**Fixed melt depth in the box-profile criterion for a molten layer**

**Statement**

A dose S per area sits at depth R in a melt of depth d, with 0 < R < d. If the melt keeps the depth d during the whole melt time t, the concentration is

C(x,t) = (S/d) [1 + 2 Σₙ cos(nπR/d) cos(nπx/d) exp(−n²π²Dt/d²)], n = 1, 2, 3, …

The slowest mode, n = 1, decays on the time scale d²/(π²D).

Now let the depth grow linearly from 0 to d at the start of each pulse and shrink linearly back to 0 at the end. Let T be the melt time of the surface per pulse, and ρ the sum of the two ramp times, which is part of T. To first order in ρ at fixed hold time T − ρ, the decay exponent of mode n per pulse is

Λₙ = n²π²D(T − ρ/2)/d².

The time that counts is therefore the melt time averaged over depth, T − ρ/2, in place of the surface melt time T. After N equal pulses the criterion reads

N(T − ρ/2) ≥ a few d²/(π²D).

**Premises and conventions**

The surface is at x = 0 and the deepest front position is x = d. The diffusivity D in the liquid is constant, and diffusion in the solid is set to zero. No solute leaves through the surface. The segregation coefficient k, the ratio of solid to liquid concentration at a freezing front, equals 1. The front position is s(t), and all pulses have the same s(t).

**Where the fixed depth enters**

Let Cₗ and Cₛ be the concentrations on the liquid and the solid side of the front. Conservation of solute requires, on the liquid side,

D ∂C/∂x = (ds/dt)(Cₛ − Cₗ).

At a front at rest the gradient vanishes. During freezing it vanishes as well, since Cₛ = Cₗ for k = 1. During melting Cₛ is set by the frozen profile ahead of the front, and the gradient need not vanish.

With s = d at all times, ∂C/∂x = 0 at both ends of the melt, and the functions cos(nπx/d) satisfy this condition. Each then decays independently at the rate n²π²D/d². The coefficients of the initial dose are (2S/d) cos(nπR/d), which gives the series above. Since nothing diffuses between pulses, the melt times add.

With s < d, the strip between s and d is solid and its profile stands still. The cosines of the full depth no longer decay independently. This is the step at which the fixed depth is used.

**Derivation of the correction**

1. Expand C = S/d + Σₙ aₙ(t) cos(nπx/d), with aₙ = (2/d) ∫₀ᵈ C cos(nπx/d) dx. Diffusion in the liquid and the jump of C at the moving front contribute to the time derivative:

daₙ/dt = (2D/d) ∫₀ˢ (∂²C/∂x²) cos(nπx/d) dx + (2/d)(ds/dt)(Cₗ − Cₛ) cos(nπs/d).

2. Integrate by parts. The end term at x = 0 vanishes because ∂C/∂x = 0 there. The end term at x = s is (2D/d)(∂C/∂x) cos(nπs/d), and by conservation of solute at the front it cancels the jump term:

daₙ/dt = (2πnD/d²) ∫₀ˢ (∂C/∂x) sin(nπx/d) dx.

3. Let the pulse start from a single cosine, which gives one column of the map used in step 4. During a ramp solute diffuses over a distance of at most the order of √(Dρ), so C differs from the smooth profile at the start of the ramp by an amount that vanishes with ρ. The same holds for the integral in step 2, which equals Cₗ sin(nπs/d) − (nπ/d) ∫₀ˢ C cos(nπx/d) dx. To first order in ρ, the smooth profile can therefore be used in this integral during the ramps. Insert its expansion:

daₙ/dt = −(π²D/d²) Σₘ n m qₙₘ(s) aₘ,
qₙₘ(s) = (2/d) ∫₀ˢ sin(nπx/d) sin(mπx/d) dx.

For s = d, qₙₘ is 1 if n = m and 0 otherwise, which restores independent decay.

4. Follow one pulse. It maps the coefficients before the pulse linearly onto those after it. For fixed depth this map is diagonal, with the distinct entries exp(−n²π²DT/d²). A small change of the map alters an eigenvalue at first order through its diagonal element alone. Here that element changes by the factor

1 + (n²π²D/d²) ∫ [1 − qₙₙ(s(t))] dt.

To the same order, the eigenvalue is exp(−Λₙ) with

Λₙ = (n²π²D/d²) ∫ qₙₙ(s(t)) dt,

where the integral covers one pulse.

5. Exchange the order of the integrals over depth and time. With τ(x) the time for which depth x is molten in one pulse,

∫ qₙₙ dt = (2/d) ∫₀ᵈ sin²(nπx/d) τ(x) dx.

6. For linear ramps τ(x) = T − ρx/d. The weight (2/d) sin²(nπx/d) has unit area and is symmetric about d/2, so the mean of x/d is 1/2 for every n. The integral is T − ρ/2, which proves the stated exponent.

The elements with n ≠ m alter the shape of the slowest deviation and its starting amplitude. They do not change its decay factor per pulse at first order.

**Size for phosphorus in a silicon melt**

Take d = 200 nm and ten pulses. The following values are assumed, so the results belong to this model: D = 5 × 10⁻⁴ cm²/s for phosphorus in the liquid, a surface melt time T = 120 ns per pulse, a melt-in ramp of 20 ns and a freezing ramp of 40 ns. The corresponding front speeds are 10 m/s and 5 m/s.

The time scale d²/(π²D) is 81.1 ns. The ramps add up to ρ = 60 ns, so the correction removes ρ/2 = 30 ns from each pulse, or 25 percent of the surface melt time.

| Quantity for the slowest mode, n = 1 | Fixed depth | With ramps, first order |
|---|---|---|
| Counted melt time per pulse (ns) | 120 | 90 |
| Decay exponent per pulse | 1.48 | 1.11 |
| Pulses to reduce the deviation by a factor of 100 | 3.11 | 4.15 |
| Decay exponent after ten pulses | 14.8 | 11.1 |

To first order in ρ, reaching a given decay exponent takes 1.33 times as many pulses as the fixed-depth formula gives. By the first-order formula, ten pulses still suffice for the reduction by a factor of 100. Over those ten pulses, however, the first-order formula gives a decay factor of the slowest deviation 40.5 times as large as for fixed depth.

**Check without the first-order step**

Divide the depth into ten equal cells and let the front melt and freeze them one after another. Solute is exchanged between neighbouring molten cells alone. Multiplying the maps of all stages gives the map of a whole pulse, and its slowest decay factor defines a counted melt time. To remove the grid's effect on the ideal rate, the exponent is divided by the slowest decay rate of the fully molten grid.

For the assumed pulse the counted time is 86.8 ns, which agrees with T − ρ/2 = 90 ns within a tenth. If both ramps are shortened by a factor of 100 at the same hold time, the ramps contribute 0.500 ρ to the counted time, in agreement with the coefficient 1/2 of the first-order result.

The counted melt time per pulse is plotted against the surface melt time T, with the ramps held at 20 ns and 40 ns, the depth at d = 200 nm and the diffusivity at D = 5 × 10⁻⁴ cm²/s. The grid result lies slightly below the first-order line T − ρ/2 and much closer to it than to the fixed-depth line.

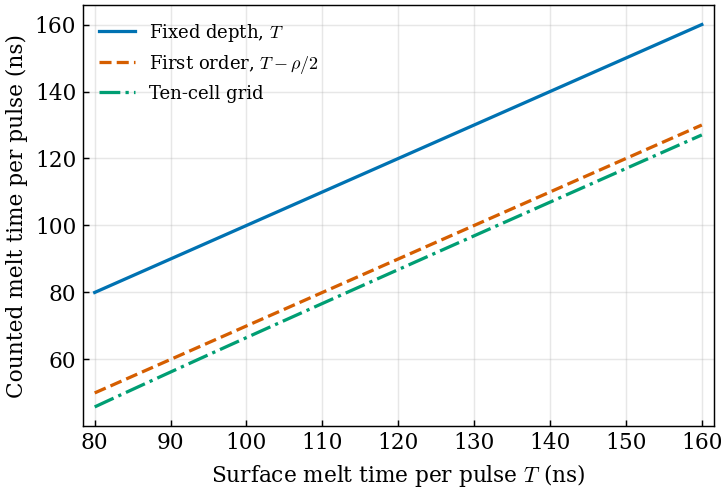

